# Electrothermal feedback and stability of a biased bolometer

## 1. Premises and conventions

A bolometer pixel is heated by absorbed radiation and by its own bias current. Its resistance depends on temperature, so a change of temperature changes the Joule heating. The model rests on these premises.

- **Thermal.** The pixel has one temperature $T$ and a constant heat capacity $C>0$. Its net heat loss to surroundings at fixed temperature $T_0$ is $W(T)$. The absorbed signal power is $Q$.
- **Electrical.** A constant source voltage $V_b\neq 0$ drives a fixed load $R_L\ge 0$ in series with the bolometer $R(T)>0$. The load does not heat the pixel, and the readout draws no current.
- **Speed.** The circuit has no capacitance or inductance, so the current follows $R(T)$ instantaneously.
- **Smoothness.** $R(T)$ and $W(T)$ are continuously differentiable.

A steady state has temperature $T_s$. Unless an argument is shown, the following are evaluated there:

$$
R=R(T_s),\qquad \alpha=\frac{1}{R}\frac{dR}{dT},\qquad G=\frac{dW}{dT}>0 .
$$

The coefficient $\alpha$ carries its sign: it is negative when the resistance falls on heating. $P$ is the steady Joule power in the bolometer alone, without the power in the load.

## 2. Joule power in the divider

The series current is $I=V_b/(R_L+R)$. The bolometer therefore receives

$$
P_J=I^2R=\frac{V_b^2R}{(R_L+R)^2}.
$$

Differentiate with respect to $R$ at fixed $V_b$ and $R_L$:

$$
\frac{dP_J}{dR}
=V_b^2\,\frac{(R_L+R)-2R}{(R_L+R)^3}
=\frac{P_J}{R}\,\frac{R_L-R}{R_L+R}.
$$

Two effects compete in the numerator. At fixed current, a larger $R$ raises $I^2R$. The larger $R$ also reduces the current, which lowers $I^2R$. The two cancel at $R=R_L$, where $P_J$ has its maximum as a function of $R$.

The chain rule with $dR/dT=\alpha R$ gives, at the steady state,

$$
\frac{dP_J}{dT}=\alpha P\,\frac{R_L-R}{R_L+R}.
$$

## 3. Linearised heat balance

Energy conservation for the pixel reads

$$
C\frac{dT}{dt}=F(T),\qquad F(T)=P_J(T)+Q-W(T).
$$

The steady state satisfies $F(T_s)=0$, that is, $P+Q=W(T_s)$. Write $T=T_s+\theta$ and keep $Q$ constant. To first order in $\theta$,

$$
C\frac{d\theta}{dt}=F'(T_s)\,\theta
=\left[\alpha P\,\frac{R_L-R}{R_L+R}-G\right]\theta .
$$

Define the effective conductance as the negative of the bracket:

$$
\boxed{\,G_{\rm eff}=G-\alpha P\,\frac{R_L-R}{R_L+R}\,}
$$

Then $C\,d\theta/dt=-G_{\rm eff}\theta$, with the solution

$$
\theta(t)=\theta(0)\,e^{-G_{\rm eff}t/C}.
$$

For $G_{\rm eff}>0$ the deviation decays with the time constant

$$
\boxed{\,\tau=\frac{C}{G_{\rm eff}}\,}
$$

For $G_{\rm eff}<0$ it grows by a factor $e$ in the time $C/|G_{\rm eff}|$.

## 4. Stability of the full equation

The linear equation dropped higher powers of $\theta$. The sign of $G_{\rm eff}$ must therefore be tested against the full function $F$.

By the mean value theorem, $F(T_s+\theta)=F'(\xi)\theta$ for some $\xi$ between $T_s$ and $T_s+\theta$. Since $F'$ is continuous and $F'(T_s)=-G_{\rm eff}$, for every $\varepsilon>0$ there is a $\delta>0$ such that $|F'(\xi)+G_{\rm eff}|\le\varepsilon$ whenever $|\theta|<\delta$. Multiplying the heat balance by $2\theta/C$ gives

$$
\frac{d(\theta^2)}{dt}=\frac{2F'(\xi)}{C}\,\theta^2 .
$$

**Positive $G_{\rm eff}$.** Choose $\varepsilon<G_{\rm eff}$. Then

$$
\frac{d(\theta^2)}{dt}\le-\frac{2(G_{\rm eff}-\varepsilon)}{C}\,\theta^2 .
$$

A deviation that starts inside $|\theta|<\delta$ stays inside and decays exponentially. The steady state is exponentially stable.

**Negative $G_{\rm eff}$.** Choose $\varepsilon<|G_{\rm eff}|$. Then

$$
\frac{d(\theta^2)}{dt}\ge\frac{2(|G_{\rm eff}|-\varepsilon)}{C}\,\theta^2 .
$$

Every nonzero deviation, however small, grows until it leaves $|\theta|<\delta$. The steady state is unstable.

**Zero $G_{\rm eff}$.** Now $|F'(\xi)|\le\varepsilon$, so $|\theta|$ decays no faster than $e^{-\varepsilon t/C}$ while $|\theta|<\delta$. Because $\varepsilon$ can be chosen below any proposed decay constant times $C$, exponential decay is excluded. Slower return remains possible: $F=-b\theta^3$ with $b>0$ leads back to $\theta=0$, while $F=+b\theta^3$ leads away. The first derivative does not decide this case.

Hence the steady state is exponentially stable if and only if $G_{\rm eff}>0$, and it is unstable if $G_{\rm eff}<0$.

## 5. Loop gain and critical power

Define the dimensionless loop gain

$$
\ell=\frac{\alpha P}{G}\,\frac{R_L-R}{R_L+R},
\qquad G_{\rm eff}=G(1-\ell).
$$

A temperature change $\theta$ changes the Joule power by $\ell G\theta$. That power alone, acting against $G$, would produce a further steady temperature change $\ell\theta$. For $|\ell|<1$, repeated passes round the loop sum to

$$
1+\ell+\ell^2+\cdots=\frac{1}{1-\ell}=\frac{G}{G_{\rm eff}} .
$$

The condition for exponential stability is $\ell<1$. Its consequences follow from the signs of $\alpha$ and $R_L-R$:

| Temperature coefficient | Load | Loop gain | Exponential stability |
|---|---|---|---|
| $\alpha<0$ | $R_L>R$ | $\ell<0$ | for every $P>0$ |
| $\alpha<0$ | $R_L<R$ | $\ell>0$ | for $P<P_c$ |
| $\alpha>0$ | $R_L>R$ | $\ell>0$ | for $P<P_c$ |
| $\alpha>0$ | $R_L<R$ | $\ell<0$ | for every $P>0$ |
| either sign | $R_L=R$ | $\ell=0$ | for every $P>0$ |

Setting $\ell=1$ in the second and third rows gives

$$
P_c=\frac{G}{|\alpha|}\,\frac{R_L+R}{|R_L-R|}.
$$

In this comparison $G$, $\alpha$, $R$ and $R_L$ are the values at the steady state under test.

## 6. Response to a small signal

Let the absorbed power rise by a small constant amount $q$ at $t=0$. The linear balance becomes

$$
C\frac{d\theta}{dt}+G_{\rm eff}\theta=q,\qquad \theta(0)=0 .
$$

For $G_{\rm eff}>0$ its solution is

$$
\theta(t)=\frac{q}{G_{\rm eff}}\left(1-e^{-t/\tau}\right).
$$

Feedback multiplies the final temperature signal and the time constant by the same factor $G/G_{\rm eff}$. The initial slope $q/C$ is independent of the feedback.

The voltage across the bolometer is $V=V_bR/(R_L+R)$. Differentiation at fixed $V_b$ gives

$$
\frac{dV}{dT}=\frac{V_bR_L}{(R_L+R)^2}\,\alpha R
=\alpha V\,\frac{R_L}{R_L+R}.
$$

The steady voltage change per absorbed signal power is therefore

$$
\frac{\delta V}{q}=\frac{\alpha V}{G_{\rm eff}}\,\frac{R_L}{R_L+R}.
$$

## 7. Illustration: silicon-germanium pixel

Consider a model silicon-germanium pixel with surroundings at 300 K, a steady temperature of 310 K and $Q=0$. The load is 10 times the bolometer resistance at the steady temperature.

The assumed parameters are an activation energy $E_a$ of 0.2 eV, a steady resistance $R$ of 10⁵ Ω, a thermal conductance $G$ of 10⁻⁷ W/K and a heat capacity $C$ of 10⁻⁹ J/K. The heat loss is taken as $W(T)=G(T-T_0)$, and the resistance as

$$
R(T)=R\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_s}\right)\right],
\qquad
\alpha=-\frac{E_a}{k_BT_s^2}.
$$

**Operating point.** The heat balance fixes $P=G(T_s-T_0)$. The divider then requires $V_b=(R_L+R)\sqrt{P/R}$.

| Quantity | Value |
|---|---|
| $\alpha$ | −0.0242 K⁻¹ |
| $P$ | 1 µW |
| $V_b$ | 3.48 V |
| $\ell$ | −0.198 |
| $G_{\rm eff}$ | 1.20 × 10⁻⁷ W/K |
| $C/G$, without feedback | 10 ms |
| $\tau=C/G_{\rm eff}$ | 8.35 ms |
| $\delta V/q$ | −5.80 × 10⁴ V/W |

The loop gain is negative, so feedback raises the effective conductance and shortens the time constant.

**Check with the full balance.** Separating variables in $C\,d\theta/dt=F(T_s+\theta)$ gives the time for a deviation $\theta_1$ to fall to $\theta_1/e$:

$$
t_e=C\int_{\theta_1/e}^{\theta_1}\frac{d\theta}{-F(T_s+\theta)} .
$$

For $\theta_1$ equal to 0.1 K, the integral with the full $R(T)$ gives 8.351 ms. The linear result is 8.350 ms.

**Return from any starting temperature.** At $T_0$ the resistance is 1.28 × 10⁵ Ω, which is below $R_L$. It falls on heating, so $R(T)<R_L$ for all $T\ge T_0$. There $P_J$ decreases with temperature while $W$ increases, so $F$ is strictly decreasing and vanishes at $T_s$ alone. Below $T_0$ both $P_J$ and $-W$ are positive, so $F>0$. The pixel therefore warms whenever $T<T_s$ and cools whenever $T>T_s$: within the model, it approaches $T_s$ from every positive starting temperature.

**Effect of the load.** Keep $T_s$, $P$, $R$, $G$ and $C$, but set $R_L=0$ and the source voltage to $\sqrt{PR}$. The loop gain becomes $-\alpha P/G$, or 0.242, and the time constant becomes 13.2 ms. This state is still exponentially stable because its loop gain is below 1, but its feedback is positive. The large load reverses the sign of the feedback and removes the critical power for this negative temperature coefficient.

The time constant with feedback, $\tau$, is compared with the value without feedback, $C/G$, in the plot against $R_L/R$. The steady state is held at $T_s=$ 310 K and $P=$ 1 µW by adjusting $V_b$, with $R$, $G$ and $C$ as above. Feedback slows the pixel for $R_L<R$ and speeds it up for $R_L>R$; the two time constants coincide at $R_L=R$.

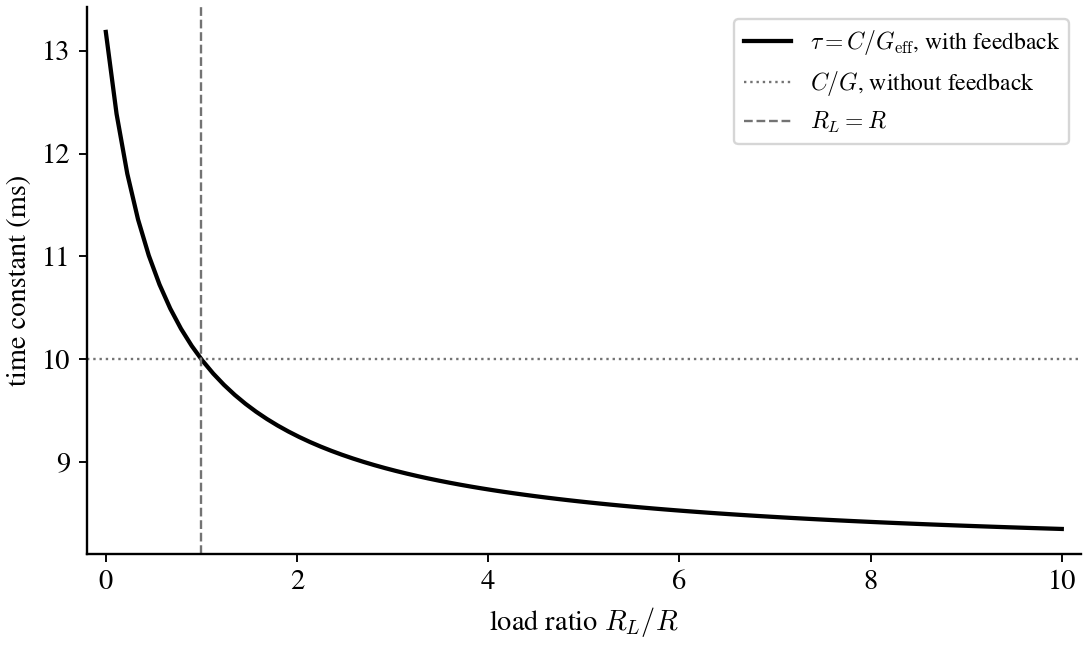

